\paragraph{A wrong attempt: shaking a fragment loose under liquid.}
The attempt below is wrong, because it leaves out the forces that a liquid exerts on an immersed particle. An elastomer fragment, modelled as a sphere of diameter 20 $\mu$m, adheres to the upper face of a robot blade that vibrates in a bath. We seek the acceleration that breaks the contact.

\paragraph{Premises and signs.}
The blade is a rigid, unbounded plane. The $z$ axis points from its face into the liquid, and its displacement along this axis is $Z=X\cos\omega t$, with acceleration $A=\ddot Z=-\omega^2X\cos\omega t$. The sphere is elastic and incompressible, with radius $R$, volume $V=4\pi R^3/3$, density $\rho_p$ and Young's modulus $E$. The liquid is Newtonian and incompressible, has density $\rho_f$, does not cavitate and does not flow along the blade. The contact load $P$ is the force of the blade on the sphere, positive in compression. The treatment is quasi-static: the contact is in equilibrium at each instant, and motion of the sphere relative to the blade is dropped from the momentum balance. Weight is left out until it is restored below.

The assumed parameters are $\rho_p=$ 1200 kg/m$^3$, $\rho_f=$ 1000 kg/m$^3$, $E=$ 3 MPa, a frequency $\omega/2\pi=$ 2 kHz and a work of adhesion $W=$ 1 mJ/m$^2$. This $W$ belongs to the immersed contact and is used in both the wrong and the mended calculation. All numerical results are those of this model.

\paragraph{Where the pull-off force comes from.}
We take the Johnson--Kendall--Roberts (JKR) contact, whose premises are adhesion of short range and a contact radius $a\ll R$. With $E^*=4E/3$ for an incompressible sphere on a rigid plane, the load and the indentation are
\begin{equation}
P=\frac{4E^*a^3}{3R}-\sqrt{8\pi WE^*a^3},\qquad
\delta=\frac{a^2}{R}-\sqrt{\frac{2\pi Wa}{E^*}}.
\label{eq:jkr}
\end{equation}
Put $s=a/a_c$ with $a_c^3=9\pi WR^2/(8E^*)$ and complete the square:
\begin{equation}
P=F_c\left[\left(s^{3/2}-1\right)^2-1\right],\qquad F_c=\frac32\pi WR.
\label{eq:square}
\end{equation}
The load has its minimum $-F_c$ at $s=1$, so a tension greater than $F_c$ admits no equilibrium. This is the relevant limit because the momentum balance prescribes the load and leaves the indentation free. Here $F_c=$ 47.1 nN. The unloaded contact has $s^{3/2}=2$, which gives the radius $a_0=4^{1/3}a_c=$ 0.707 $\mu$m and $a_0/R=$ 0.071.

\paragraph{The wrong steps.}
The sphere follows the blade, and the attempt takes the contact to supply the whole force for this:
\begin{equation}
\rho_pVA=P\qquad\text{(wrong in a liquid)}.
\label{eq:fault}
\end{equation}
The peak tension would be $\rho_pV\omega^2X$. It exceeds $F_c$ when
\begin{equation}
\omega^2X>A_{\mathrm{dry}}=\frac{F_c}{\rho_pV}=\frac{9W}{8\rho_pR^2}
\qquad\text{(wrong in a liquid)}.
\label{eq:dry}
\end{equation}
The wrong answer is an acceleration of 9.38 km/s$^2$, or an amplitude of 59.4 $\mu$m.

\paragraph{The symptom.}
The density of the liquid appears nowhere in \eqref{eq:dry}, so the formula gives a finite threshold even for $\rho_p=\rho_f$. Replace such a sphere by a parcel of liquid of the same shape. The parcel follows the blade without adhering to it, so the surrounding liquid supplies all the force it needs. The same force acts on a solid sphere of equal density that moves in the same way. Nothing is left for the contact to carry, and no quasi-static shaking can break it.

A second check uses the equivalence of a steady acceleration $A=g$ with gravity. Equation \eqref{eq:fault} then makes a submerged sphere press on the blade with its full weight $\rho_pVg$, contrary to Archimedes' principle.

\paragraph{The faulty line.}
The fault lies in \eqref{eq:fault}. The pull-off force and the division leading to \eqref{eq:dry} are sound, and \eqref{eq:dry} is the correct criterion in vacuum when the vacuum value of $W$ is used. In the bath, Newton's law contains the force $F_f$ of the liquid as well:
\begin{equation}
\rho_pVA=P+F_f.
\label{eq:newton}
\end{equation}

\paragraph{The mended derivation.}
The liquid cannot pass through the blade or be compressed, so it moves with the blade. The uniform velocity $\dot Z$ along $z$ satisfies the no-slip condition on both the blade and the attached sphere. It has no gradient, so the viscous and convective terms of the Navier--Stokes equation vanish, leaving
\begin{equation}
\rho_fA=-\frac{\partial p}{\partial z},\qquad p=p_0(t)-\rho_fAz,
\label{eq:pressure}
\end{equation}
where $p_0$ is the pressure at the face of the blade. We take the liquid to reach the edge of the contact. Continued into the incompressible sphere, $p$ is an isotropic stress that causes no strain and leaves \eqref{eq:jkr} unchanged. We therefore count $P$ in excess of this pressure and integrate $p$ over the whole sphere, contact circle included. With the polar angle $\theta$ measured from the $z$ axis, the surface lies at $z=R(1+\cos\theta)$, and
\begin{equation}
F_f=-\int_0^\pi p\cos\theta\;2\pi R^2\sin\theta\,d\theta=\rho_fVA.
\label{eq:force}
\end{equation}
The uniform part $p_0$ has dropped out. Equation \eqref{eq:newton} now gives
\begin{equation}
P=\Delta\rho\,VA,\qquad \Delta\rho=\rho_p-\rho_f,
\label{eq:load}
\end{equation}
and quasi-static detachment needs
\begin{equation}
\omega^2X>A_{\mathrm{bath}}=\frac{9W}{8\,|\rho_p-\rho_f|\,R^2}.
\label{eq:bath}
\end{equation}
This reduces to \eqref{eq:dry} for $\rho_f\to0$ and diverges for $\rho_f\to\rho_p$, which removes the symptom. A fragment denser than the liquid is under tension at the top of the stroke, and a lighter one at the bottom.

\paragraph{Where the added mass went.}
Added mass multiplies the acceleration of the sphere relative to the liquid, which is zero in the quasi-static balance. To see its role, allow a small displacement $\xi$ of the centre relative to the blade, about the unloaded state, and treat this relative motion as inviscid. The liquid then exerts the further force $-C\rho_fV\ddot\xi$, with an assumed added-mass coefficient $C=$ 0.8. The contact acts as a spring, $P=-k_0\xi$, whose stiffness follows from \eqref{eq:jkr}:
\begin{equation}
k=\frac{dP/da}{d\delta/da}=2E^*a\,\frac{s^{3/2}-1}{s^{3/2}-1/3},\qquad
k_0=k(a_0)=\frac65E^*a_0.
\label{eq:stiff}
\end{equation}
The momentum balance $\rho_pV(A+\ddot\xi)=P+\rho_fVA-C\rho_fV\ddot\xi$ becomes
\begin{equation}
(\rho_p+C\rho_f)V\ddot\xi+k_0\xi=-\Delta\rho\,VA,
\label{eq:osc}
\end{equation}
and its solution at the driving frequency gives
\begin{equation}
P=\frac{\Delta\rho\,VA}{1-\omega^2/\omega_0^2},\qquad
\omega_0^2=\frac{k_0}{(\rho_p+C\rho_f)V}.
\label{eq:gain}
\end{equation}
Added mass thus lowers the contact resonance, while the driving force remains proportional to $\Delta\rho$. Here $\omega_0/2\pi=$ 101 kHz, and the small-amplitude load exceeds \eqref{eq:load} by 0.039 per cent. Since $k$ falls to zero at $s=1$, this figure applies to small oscillations, and quasi-static behaviour up to pull-off remains a premise of \eqref{eq:bath}.

Replacing $\rho_p$ by $\rho_p+C\rho_f$ in \eqref{eq:dry} is therefore a false repair. It treats the liquid as staying at rest while the blade moves, and it shifts the threshold the wrong way, down to 5.62 km/s$^2$.

\paragraph{Restoring the weight.}
Gravity along $-z$ replaces $A$ by $A+g$ in \eqref{eq:load}. For $\Delta\rho>0$ the peak tension becomes $\Delta\rho\,V(\omega^2X-g)$, so the threshold rises by $g=$ 9.81 m/s$^2$, which is 0.017 per cent of $A_{\mathrm{bath}}$.

\paragraph{The size of the error.}
For $\rho_p>\rho_f$, dividing \eqref{eq:bath} by \eqref{eq:dry} gives
\begin{equation}
\frac{A_{\mathrm{bath}}}{A_{\mathrm{dry}}}=\frac{\rho_p}{\rho_p-\rho_f},
\label{eq:ratio}
\end{equation}
independent of $W$, $R$ and $E$. For the fragment on the blade this factor is 6.0. The mended threshold is 56.2 km/s$^2$, or an amplitude of 356 $\mu$m, and the wrong answer falls short of it by 83 per cent.

At the wrongly predicted amplitude of 59.4 $\mu$m, the peak tension is $(1-\rho_f/\rho_p)F_c=$ 7.85 nN. On the stable branch $s>1$ of \eqref{eq:square}, the smallest contact radius during the cycle is then
\begin{equation}
\frac{a}{a_0}=\left[\frac{1+\sqrt{\rho_f/\rho_p}}{2}\right]^{2/3}.
\label{eq:shrink}
\end{equation}
The radius shrinks by 2.9 per cent, whereas pull-off requires it to shrink by 37 per cent. The fragment stays on the blade.

The plot below shows the three predicted thresholds against the density of the liquid, for the same fragment with $\rho_p=$ 1200 kg/m$^3$ and with $W=$ 1 mJ/m$^2$ and $C=$ 0.8 held fixed. They agree only at $\rho_f=0$: as the liquid becomes denser, $A_{\mathrm{bath}}$ rises and diverges for $\rho_f\to\rho_p$, while $A_{\mathrm{dry}}$ stays constant and the false repair with added mass falls. At the marked density of the bath, 1000 kg/m$^3$, the gap between $A_{\mathrm{bath}}$ and $A_{\mathrm{dry}}$ is the factor 6.0 of \eqref{eq:ratio}.

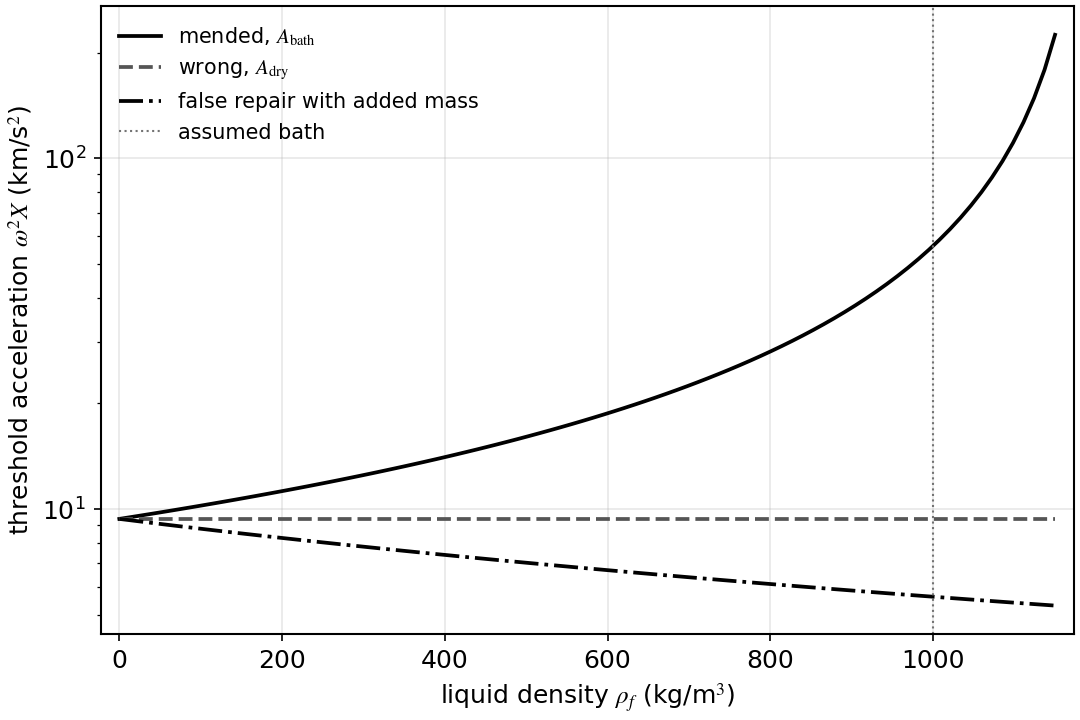

